Edge-thick copper on a resistive seed: when the logarithmic law is applied too early

The model is a 200 mm wafer plated with copper from a uniform 50 nm seed to a mean thickness of 700 nm. The interfacial area resistance is ρ = 40 Ω cm². The film conductivity is assumed to be σ = 5 × 10⁵ Ω⁻¹ cm⁻¹. Both are constant, contact is made around the whole edge r = R, and the electrolyte beside the wafer is at one potential. The local growth rate is proportional to the current density i, counted positive into the film.

Setting up the balance

Let V be the voltage driving deposition, so that i = V/ρ. The film carries the collected current outward, with σh dV/dr per unit width. Charge conservation gives

(1/r) d/dr (r σh dV/dr) = V/ρ.

Define s = (r/R)², u = i/(mean i) and ℓ = R²/(σρ). Then

4 ∂/∂s (s h ∂u/∂s) = ℓu.   (A)

An area mean is an integral over s from 0 to 1, so u has mean 1. With the mean thickness H as the clock, ∂h/∂H = u. The strength of the terminal effect is ξ = ℓ/H.

Wrong attempt (its answer is wrong)

Step 1. Treat the terminal effect as weak from the seed onward: put h = H on the left of (A) and u = 1 on the right.

Step 2. Integrating twice, with finite u at the centre and mean 1, gives u = 1 + ξ(2s − 1)/8. The edge-minus-centre difference in u is ξ/4.

Step 3. Integrate ℓ/(4H) over H from h0 to hf:

Δh = R² ln(hf/h0)/(4σρ) = 33.0 nm.

The symptom

On the seed, ξ0 = ℓ/h0 = 1. Put the profile of step 2 back into (A) with h = h0. The left side is ξ0 h0 everywhere, but at the centre the right side is ξ0 h0(1 − ξ0/8). The film is asked to collect 14.3 % more current there than the interface delivers.

The faulty line

Step 1 is at fault. Replacing u by 1 requires ξ ≪ 1, and the seed does not meet that condition. The logarithm in step 3 is the correct leading term for small ξ0, but here it needs corrections.

Mended derivation

Integrate (A) from the centre:

4s h ∂u/∂s = ℓ ∫₀ˢ u ds′.

Expand u = 1 + ℓu₁ + ℓ²u₂ + ℓ³u₃ and h = H + ℓh₁ + ℓ²h₂, keeping u through third order. Every correction has zero mean. Write Λ = ln(H/h0).

First order:
u₁ = (2s − 1)/(8H), h₁ = Λ(2s − 1)/8.

Second order:
H ∂u₂/∂s = (1/4s) ∫₀ˢ u₁ ds′ − h₁ ∂u₁/∂s = [(s − 1) − Λ(2s − 1)]/(32H).

From centre to edge the Λ term integrates to zero, so u₂ changes by −1/(64H²). With zero mean,

u₂ = [s²/2 − s + 1/3 − Λ(s² − s + 1/6)]/(32H²).

Third order:
H ∂u₃/∂s = (1/4s) ∫₀ˢ u₂ ds′ − h₁ ∂u₂/∂s − h₂ ∂u₁/∂s.

Integrated from s = 0 to 1, the first term gives (5 − Λ)/(9·8³H²) and the second gives −Λ(1 − 2Λ)/(3·8³H²). The last gives zero, because ∂u₁/∂s does not depend on s and h₂ has zero mean. The edge-minus-centre difference in u is therefore

ξ/4 − ξ²/64 + ξ³(5 − 4Λ + 6Λ²)/(9·8³).

Now integrate over H. With G = hf/h0 and Λf = ln G,

Δh = (ℓ/4)Λf − (ℓ²/(64h0))(1 − 1/G) + (ℓ³/(9·8³h0²))[3 − (3Λf² + Λf + 3)/G²].

The three terms are 33.0 nm, −0.725 nm and 0.031 nm. Their sum is

Δh = 32.3 nm, through third order in ξ0.

A check at the start of plating needs no expansion. For a flat seed, (A) has the solution u ∝ I₀(√(ξ0 s)), where I₀ and I₁ are modified Bessel functions. The edge-minus-centre difference in u is then

√ξ0 [I₀(√ξ0) − 1]/[2I₁(√ξ0)] = 0.2354.

The three-term series gives 0.2355, and the weak law gives 0.2500.

How strong can the terminal effect on a flat seed become before the weak law misleads? The edge-minus-centre difference in u at the start of plating is plotted against ξ0, which is the only parameter. The weak law pulls steadily away above the exact curve, while the three-term series stays close to it well beyond this wafer's ξ0 = 1 and only then rises visibly above it.

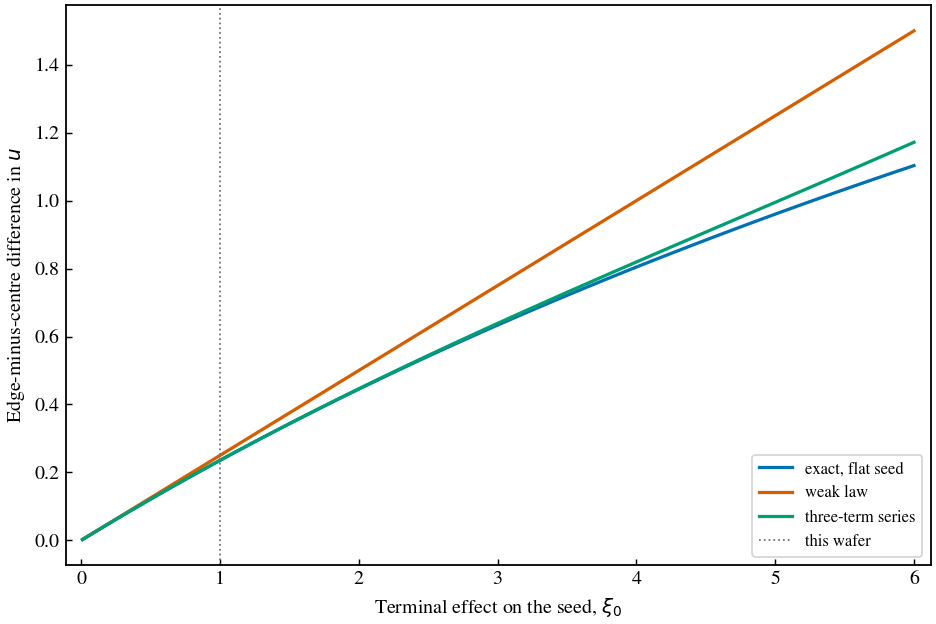

Size of the error

The wrong attempt overstates the final edge-minus-centre thickness by 0.69 nm, or 2.2 % of the mended value. At the first instant it overstates the difference in growth rate by 6.2 %. The accumulated percentage is smaller because the leading correction to the rate falls as 1/H², while the weak-law rate falls as 1/H. Most of the thickness error is therefore laid down early: the second-order term has reached half its final size by a mean thickness of 93.3 nm.